\subsection*{The lines under comment}

A planar oxide film on silicon is thinned in steps, and at each step a mercury drop serves as the gate. The coordinate $y$ runs from the silicon surface ($y=0$) to the mercury ($y=s$), so $s$ is the remaining thickness. The oxide has uniform permittivity $\varepsilon$ and holds a volume charge density $\rho(y)$; a sheet charge $Q_i$ per area may lie at $y=0$. The flat-band voltage $V_{FB}$ is that of the mercury relative to the silicon, and $\phi_{ms}$ is the work function of the mercury minus that of the silicon, divided by the elementary charge. Then
\begin{equation}
V_{FB}(s)=\phi_{ms}-\frac{1}{\varepsilon}\left[Q_i s+\int_0^s (s-y)\,\rho(y)\,dy\right],
\label{eq:vfb}
\end{equation}
\begin{equation}
\frac{dV_{FB}}{ds}=-\frac{Q(s)}{\varepsilon},\qquad
\frac{d^2V_{FB}}{ds^2}=-\frac{\rho(s)}{\varepsilon},\qquad
Q(s)=Q_i+\int_0^s\rho(y)\,dy .
\label{eq:derivs}
\end{equation}
With readings $V_-,V_0,V_+$ at $s-h,\,s,\,s+h$, the profile estimate and its standard error are
\begin{equation}
\hat\rho(s)=-\frac{\varepsilon}{h^2}\,(V_+-2V_0+V_-),\qquad
\sigma_\rho=\frac{\sqrt6\,\varepsilon\,\sigma_V}{h^2},
\label{eq:est}
\end{equation}
where $\sigma_V$ is the standard error of one voltage reading.

Premises for all that follow: etching removes oxide together with the charge in it and leaves the charge below unchanged; $\phi_{ms}$ and $Q_i$ are the same at every step; the readings have independent errors of zero mean and equal variance; and $s-h>0$, so that oxide remains at all three points. Thicknesses are taken as known until the comment on thickness errors.

\subsection*{First derivation: Gauss's law, then differentiation}

\paragraph{Beside ``flat band'': what it fixes.} At flat band the silicon has no band bending and no field. Gauss's law across $y=0$ then gives the field just inside the oxide as $Q_i/\varepsilon$, and at depth $y$
\begin{equation}
E(y)=\frac{1}{\varepsilon}\left[Q_i+\int_0^y\rho(u)\,du\right]=\frac{Q(y)}{\varepsilon}.
\end{equation}
The permittivity of silicon does not enter, because the field it would multiply is zero.

\paragraph{Beside the minus sign.} The applied voltage is $\phi_{ms}$ plus the band bending plus the potential of the mercury-side oxide face relative to the silicon-side face. The band bending is zero, and the last term is $-\int_0^sE\,dy$. Hence
\begin{equation}
V_{FB}(s)=\phi_{ms}-\frac{1}{\varepsilon}\int_0^s Q(y)\,dy .
\label{eq:single}
\end{equation}
Positive charge, such as trapped holes, therefore shifts $V_{FB}$ in the negative direction.

\paragraph{Beside the lever arm $(s-y)$.} Insert $Q(y)$ into \eqref{eq:single} and exchange the order of integration. A charge at $u$ contributes to the field at all $y$ between $u$ and $s$, a length $s-u$:
\begin{equation}
\int_0^s\!dy\int_0^y\!\rho(u)\,du=\int_0^s (s-u)\,\rho(u)\,du .
\end{equation}
This gives \eqref{eq:vfb}. The arm is the distance from the mercury, so a charge next to the silicon has the longest arm.

\paragraph{Beside the first derivative.} In \eqref{eq:vfb} the thickness $s$ stands both in the upper limit and in the arm. Leibniz's rule gives
\begin{equation}
\frac{d}{ds}\int_0^s(s-y)\rho(y)\,dy=(s-s)\,\rho(s)+\int_0^s\rho(y)\,dy .
\end{equation}
The boundary term vanishes because charge at the mercury has no arm. What remains is the change of arm of all the charge below, and with the term $Q_is$ it makes $dV_{FB}/ds=-Q(s)/\varepsilon$. A second differentiation, at a point where $\rho$ is continuous, gives $-\rho(s)/\varepsilon$. The density found is the one at the present oxide surface.

\paragraph{Beside the three-point difference.} Let $\rho$ have a continuous second derivative on $[s-h,s+h]$. Then $V_{FB}$ has a continuous fourth derivative there. In the sum of the Taylor expansions about $s$ the odd terms cancel, and for error-free readings
\begin{equation}
V_+-2V_0+V_-=h^2V_{FB}''(s)+\frac{h^4}{12}V_{FB}''''(\xi),\qquad
\hat\rho(s)=\rho(s)+\frac{h^2}{12}\,\rho''(\xi),
\label{eq:bias}
\end{equation}
with some $\xi$ between $s-h$ and $s+h$.

\paragraph{Beside $\sqrt6$.} The three readings enter $\hat\rho$ with the factors $-\varepsilon/h^2$, $+2\varepsilon/h^2$ and $-\varepsilon/h^2$. Variances of independent errors add with the squares of these factors:
\begin{equation}
\sigma_\rho^2=\frac{\varepsilon^2}{h^4}\,(1+4+1)\,\sigma_V^2 .
\end{equation}
The square root is \eqref{eq:est}, which completes the first derivation.

\subsection*{Second derivation: reciprocity, ramps and a noise spectrum}

\paragraph{Beside ``one sheet of charge''.} Take the silicon surface and the mercury as two plates with no field outside them, and put a sheet $\sigma$ per area at $y$. In state 1 the silicon plate is at zero potential with charge $q_S$, and the mercury plate is at potential $V$. In state 2 there is no sheet, the mercury plate is at zero and the silicon plate at $U$. The potential at $y$ is then $U(1-y/s)$, and the mercury plate carries $-\varepsilon U/s$. Green's reciprocity theorem for a linear dielectric equates the sums of charge in one state times potential in the other:
\begin{equation}
q_SU+\sigma U\left(1-\frac ys\right)=-\frac{\varepsilon U}{s}V
\quad\Rightarrow\quad
q_S=-\sigma\left(1-\frac ys\right)-\frac{\varepsilon V}{s}.
\label{eq:recip}
\end{equation}
Flat band requires $q_S=0$, so $V=-\sigma(s-y)/\varepsilon$. No field inside the charged oxide had to be integrated.

\paragraph{Beside ``etched away''.} Once $s<y$, the sheet is gone and contributes nothing. Its contribution at every thickness is thus $-(\sigma/\varepsilon)\,r(s-y)$ with the ramp $r(x)=\max(x,0)$. By superposition,
\begin{equation}
V_{FB}(s)=\phi_{ms}-\frac1\varepsilon\left[Q_i\,r(s)+\int_0^{t}r(s-y)\,\rho(y)\,dy\right],
\label{eq:ramp}
\end{equation}
where $t$ is the thickness before etching. This equals \eqref{eq:vfb}, but now the limits do not depend on $s$.

\paragraph{Beside the slope, without Leibniz's rule.} Let $\rho$ be bounded. When the thickness grows from $s$ to $s+h$, the ramp of each charge at $y\le s$ grows by $h$, and that of a charge between $s$ and $s+h$ grows by $s+h-y$. Hence
\begin{equation}
\frac{V_{FB}(s+h)-V_{FB}(s)}{h}=-\frac1\varepsilon\left[Q(s)+\int_s^{s+h}\frac{s+h-y}{h}\,\rho(y)\,dy\right].
\label{eq:slope}
\end{equation}
The last integral is at most $h/2$ times the bound on $|\rho|$ and vanishes with $h$. The quotient taken towards smaller $s$ differs from $-Q(s)/\varepsilon$ by a term with the same bound. So $dV_{FB}/ds=-Q(s)/\varepsilon$, and the fundamental theorem of calculus gives $dQ/ds=\rho(s)$ where $\rho$ is continuous.

\paragraph{Beside ``what a finite step measures''.} The second difference of a ramp is a triangle:
\begin{equation}
r(x+h)-2r(x)+r(x-h)=\max(h-|x|,0).
\label{eq:tri}
\end{equation}
For $x\ge h$ the three terms cancel; for $0\le x<h$ they give $h-x$; for $-h<x<0$ the first alone gives $h+x$; below that all are zero. Applied to \eqref{eq:ramp} this yields, for error-free readings and any $h<s$,
\begin{equation}
\hat\rho(s)=\int_{s-h}^{s+h}\frac{h-|s-y|}{h^2}\,\rho(y)\,dy .
\label{eq:hat}
\end{equation}
The weight has unit area, so $\hat\rho$ is a triangular average of the profile and tends to $\rho(s)$ as $h\to0$ where $\rho$ is continuous. The sheet $Q_i$ drops out because $s>h$.

\paragraph{Beside the noise, seen as a spectrum.} Regard the voltage errors as part of a long sequence at spacing $h$. Independent errors of equal variance have a flat spectrum in the phase advance $\theta$ per step. The second difference multiplies each component by $e^{i\theta}-2+e^{-i\theta}=2\cos\theta-2$. The variance of the second difference is
\begin{equation}
\frac{\sigma_V^2}{2\pi}\int_0^{2\pi}(2\cos\theta-2)^2\,d\theta=6\,\sigma_V^2 .
\label{eq:spec}
\end{equation}
Multiplication by $\varepsilon^2/h^4$ gives \eqref{eq:est} again. The gain is zero at $\theta=0$ and has its largest magnitude, 4, at $\theta=\pi$, where successive errors alternate in sign.

\subsection*{Comments on using the result near the interface}

\paragraph{Beside ``holes within 5 nm''.} Consider a model layer of width $w=$ 5 nm with
\begin{equation}
\rho(y)=\frac{4\rho_0\,y(w-y)}{w^2}\quad(0\le y\le w),\qquad \rho_0=\frac{3qN_h}{2w},
\end{equation}
no charge beyond $w$, and $Q_i=0$. Here $q$ is the elementary charge. The assumed hole density per area is $N_h=$ 0.01 nm$^{-2}$, the assumed relative permittivity is 3.9, and the assumed reading error is $\sigma_V=$ 1 mV. The peak density is $\rho_0=$ 0.481 C/cm$^3$. Equation \eqref{eq:vfb} gives, with $a=s/w\le1$,
\begin{equation}
V_{FB}-\phi_{ms}=-\frac{\rho_0w^2}{\varepsilon}\,\frac{2a^3-a^4}{3}.
\end{equation}
At thicknesses of 1.5, 2.5 and 3.5 nm the shifts are -5.32, -21.75 and -51.72 mV. Their second difference is -13.55 mV, which carries a standard error of 2.45 mV. For this step of $h=$ 1 nm the estimate is 0.468 C/cm$^3$ with $\sigma_\rho=$ 0.0846 C/cm$^3$.

\paragraph{Beside $h^{-2}$: the price of resolution.} Halving the step multiplies $\sigma_\rho$ by 4, here to 0.338 C/cm$^3$. Averaging $n$ independent readings at each thickness divides $\sigma_V$ by $\sqrt n$. Keeping $\sigma_\rho$ fixed while halving $h$ therefore takes 16 times as many readings at each thickness.

\paragraph{Beside ``choose $h$''.} In the model layer $\rho''=-8\rho_0/w^2$ is constant. As long as the three points lie inside the layer, the deviation in \eqref{eq:bias} has magnitude $2\rho_0h^2/(3w^2)$. The mean square error is the square of this plus $\sigma_\rho^2$. The two parts vary as $h^4$ and $h^{-4}$, so the sum is least where they are equal:
\begin{equation}
h_{\rm opt}=\left(\frac{3\sqrt6}{2}\,\frac{\varepsilon\,\sigma_V\,w^2}{\rho_0}\right)^{1/4}.
\label{eq:hopt}
\end{equation}
The model gives $h_{\rm opt}=$ 1.60 nm, and for a centre at 2.5 nm the three points do lie inside the layer. The root-mean-square error is then 0.0466 C/cm$^3$.

The step $h$ is varied in the figure, while the centre $s=$ 2.5 nm, the layer width $w=$ 5 nm, the hole density $N_h=$ 0.01 nm$^{-2}$, the relative permittivity 3.9 and the reading error $\sigma_V=$ 1 mV are held fixed. The curves show the magnitude of the deviation in \eqref{eq:bias}, the standard error $\sigma_\rho$ and the root-mean-square error that combines them. Noise dominates at small steps and the deviation at large ones; the two cross at $h_{\rm opt}$, where the combined error has its minimum.

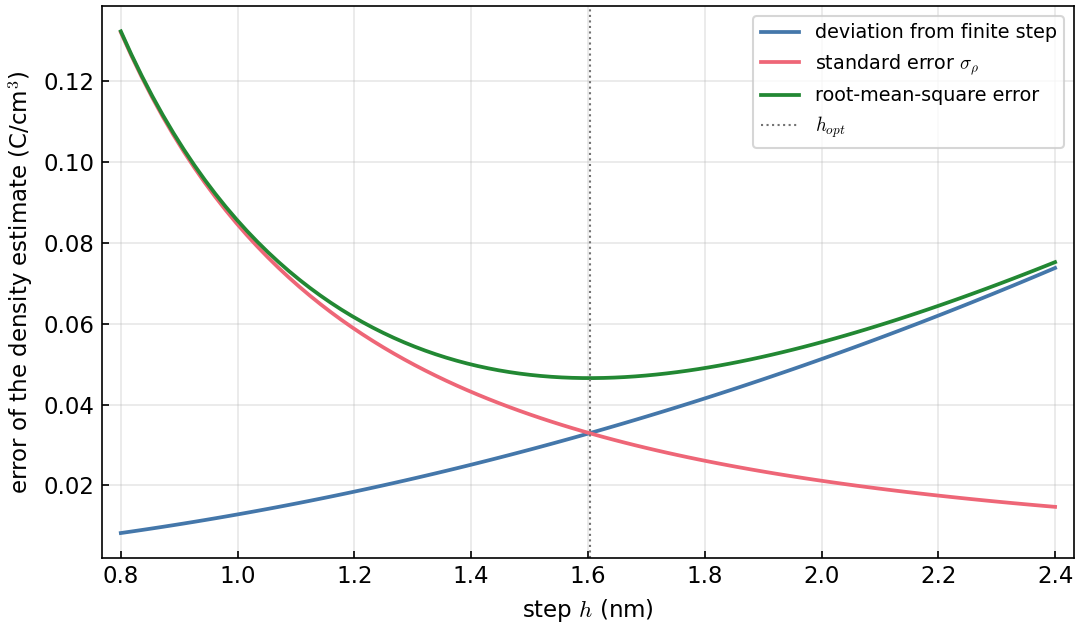

\paragraph{Beside ``error bars'': neighbours are not independent.} Estimates centred one step apart share two readings. Their covariance, in units of $\varepsilon^2\sigma_V^2/h^4$, is $(1)(-2)+(-2)(1)=-4$, against a variance of 6, so their correlation is $-2/3$. Two steps apart it is $1/6$, and beyond that zero. In the sum $h\sum\hat\rho$ over $M\ge2$ adjacent centres all but four readings cancel, and these four have factors of magnitude $\varepsilon/h$:
\begin{equation}
\sigma\Big(h\sum\hat\rho\Big)=\frac{2\,\varepsilon\,\sigma_V}{h}.
\label{eq:sum}
\end{equation}
This does not grow with $M$. For the model it is 4.31 percent of $qN_h$. Treating four estimates as independent would give 10.6 percent.

\paragraph{Beside ``$s$'': thickness errors.} Let each thickness also have an independent error of zero mean and standard deviation $\sigma_s$, independent of the voltage errors. To first order it displaces the reading by the slope times the thickness error, so
\begin{equation}
\sigma_\rho^2=\frac{1}{h^4}\left\{6\,\varepsilon^2\sigma_V^2+\sigma_s^2\left[Q(s-h)^2+4Q(s)^2+Q(s+h)^2\right]\right\}.
\end{equation}
A sheet $Q_i$, absent from $\hat\rho$, is present here through $Q$. In the model, at $s=$ 2.5 nm and $h=$ 1 nm, both parts are equal for $\sigma_s=$ 0.041 nm.

\paragraph{Beside ``down to the interface''.} Let $s_1$ be the smallest thickness measured. For $s\ge s_1$, equation \eqref{eq:vfb} splits into
\begin{equation}
V_{FB}(s)=\phi_{ms}+\frac{M_1-s\,Q(s_1)}{\varepsilon}-\frac1\varepsilon\int_{s_1}^s(s-y)\rho(y)\,dy,\qquad M_1=\int_0^{s_1}y\,\rho(y)\,dy .
\end{equation}
The charge below $s_1$ enters through two numbers, its total $Q(s_1)$ and its first moment $M_1$. The moment can be separated if $\phi_{ms}$ is known. The shape of the profile below $s_1$, and the division of $Q(s_1)$ between holes in the oxide and the sheet $Q_i$, do not follow from these two numbers without further assumptions.

\subsection*{What each route assumes}

\paragraph{Shared.} Both routes use the premises stated at the start: planar geometry, uniform permittivity, flat band at each reading, and charge below the surface that etching leaves unchanged. If $\phi_{ms}$ varied smoothly with $s$, its second derivative would add $-\varepsilon\,\phi_{ms}''$ to the inferred density; a constant or linear part cancels.

\paragraph{First route.} It uses Gauss's law and an exchange of integrals. Its statement \eqref{eq:bias} about a finite step needs a continuous second derivative of $\rho$. Its noise step needs three independent errors and no others; with unequal variances the sum $6\sigma_V^2$ becomes $\sigma_-^2+4\sigma_0^2+\sigma_+^2$.

\paragraph{Second route.} It uses reciprocity and superposition, hence a linear dielectric and a charge that does not respond to the gate voltage. Its statement \eqref{eq:hat} about a finite step needs an integrable $\rho$ and no derivatives, so it also covers a profile with jumps. Its noise step treats the readings as part of a stationary sequence with equal variance at every thickness.